# Copper yield in Cu(I) disproportionation: a bounded yield is not self-limitation

The precursor Cu(hfac)(cod), written CuXL with X = hfac and L = cyclooctadiene, can deposit copper by

$$2\,\mathrm{CuXL(g)} \rightleftharpoons \mathrm{Cu(s)} + \mathrm{CuX_2(g)} + 2\,\mathrm{L(g)}.$$

**Model.** A closed reactor of volume $V$ at temperature $T$ is filled with CuXL to a pressure $p_0$, with no CuX₂ present. The gases are ideal, this is the sole reaction, and solid copper has unit activity. Added cyclooctadiene sets the ligand pressure $p_L$, which is treated as fixed. Copper spreads evenly over the total exposed area $A$.

With pressures not divided by a standard pressure, the equilibrium constant $K = p_{\mathrm{CuX_2}}\,p_L^2/p^2$ has the unit of pressure. Here $p$ is the remaining pressure of CuXL. The yield $y$ is the fraction of the supplied copper atoms that end up as metal.

**Data.** $T$ = 450 K, $p_L$ = 1000 Pa, $V/A$ = 5 cm, and an assumed $K$ = 1 MPa. The numerical results are therefore those of the model.

**Question.** A fill of 1 Pa is raised to 10 Pa. How much copper is deposited per area once equilibrium is reached?

## Wrong attempt

*This argument is wrong; the fault is located below.*

1. At 1 Pa the equilibrium yield is 0.250, which gives 2.01 × 10¹⁴ copper atoms per cm².
2. The yield cannot exceed one half, whatever the fill.
3. Since the yield is bounded and deposition stops at equilibrium, the reaction is self-limiting, and the amount in line 1 is its saturation value.
4. The fill of 10 Pa therefore also deposits 2.01 × 10¹⁴ atoms per cm². **(Wrong answer)**

## The symptom

Put the wrong answer back into the equilibrium condition. Each deposited copper atom leaves one CuX₂ molecule in the gas and consumes two CuXL molecules. The same amount of copper as before thus means

- $p_{\mathrm{CuX_2}}$ = 0.250 Pa,
- $p$ = 9.50 Pa.

The quotient $p_{\mathrm{CuX_2}}/p^2$ is then 0.00277 Pa⁻¹, whereas equilibrium requires $K/p_L^2$ = 1 Pa⁻¹. The quotient is too small, so the reaction must continue forward and deposit more copper.

## The faulty line

Line 3 confuses two bounds. Self-limitation means that the copper *per area* stays below a finite ceiling, however large the dose. The yield is copper *per copper supplied*. Conservation of copper keeps that fraction at or below one in any deposition process, so a bound on it cannot establish self-limitation.

The stop at equilibrium does not establish it either. In this model deposition stops because the gas has reached equilibrium; no count of surface sites enters the condition.

## The mended derivation

Define $\kappa = K/p_L^2$. Equilibrium gives $p_{\mathrm{CuX_2}} = \kappa p^2$. At fixed $V$ and $T$, the loss of CuXL is twice the gain of CuX₂:

$$p_0 - p = 2\kappa p^2.$$

The positive root is

$$p = \frac{\sqrt{1+8\kappa p_0}-1}{4\kappa}.$$

One copper atom is deposited per CuX₂ formed, so

$$y = \frac{p_{\mathrm{CuX_2}}}{p_0} = \frac12\left(1-\frac{p}{p_0}\right) = \frac12 - \frac{1}{1+\sqrt{1+8\kappa p_0}}.$$

The last form shows that $y$ rises with $p_0$, stays below one half, and tends to one half as $\kappa p_0\to\infty$.

The copper per area follows from the ideal gas law:

$$N = \frac{y\,p_0}{k_\mathrm{B}T}\,\frac{V}{A}.$$

Because $y$ rises with $p_0$, $N$ grows faster than in proportion to the fill and passes any finite ceiling. The model reaction is **not self-limiting**. A ceiling on $N$ would instead force $y$ towards zero at large $p_0$.

The released ligand has pressure $p_0-p<p_0$. Even at the larger fill it would add less than 1.0 % to a ligand pressure of 1000 Pa.

## Size of the error

| $p_L$ (Pa) | $p_0$ (Pa) | Yield $y$ | $N$ (cm⁻²) |
|---|---|---|---|
| 1000 | 1 | 0.250 | 2.01 × 10¹⁴ |
| 1000 | 10 | 0.400 | 3.22 × 10¹⁵ |
| 2000 | 1 | 0.134 | 1.08 × 10¹⁴ |
| 2000 | 10 | 0.321 | 2.58 × 10¹⁵ |

At $p_L$ = 1000 Pa, the correct answer for the larger fill is **3.22 × 10¹⁵ atoms per cm²**. The wrong attempt is too low by a factor of 16.

The last two rows show ligand suppression. More cyclooctadiene lowers $\kappa$ and hence the yield; for $\kappa p_0\to0$, $y$ approaches $Kp_0/p_L^2$. Doubling $p_L$ cuts the copper from the larger fill by 19.8 %. Yet raising the fill from 1 to 10 Pa at this higher ligand pressure still multiplies the copper by 24.0. Added ligand suppresses the deposition without giving it a ceiling.

The copper per area keeps rising with the fill at both ligand pressures, and both curves pass the supposed saturation value without levelling off. The plot shows $N$ against $p_0$ on logarithmic axes for $p_L$ = 1000 Pa and 2000 Pa, with $T$ = 450 K, $V/A$ = 5 cm and $K$ = 1 MPa held fixed. The horizontal line marks the amount that the wrong attempt took for a ceiling.

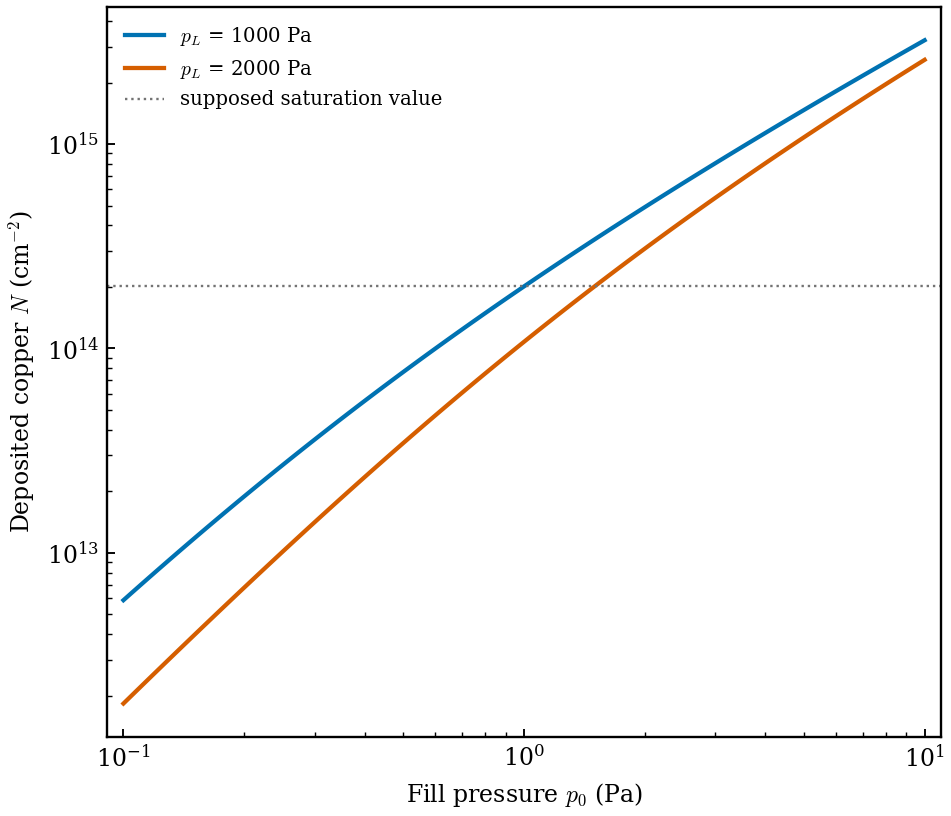

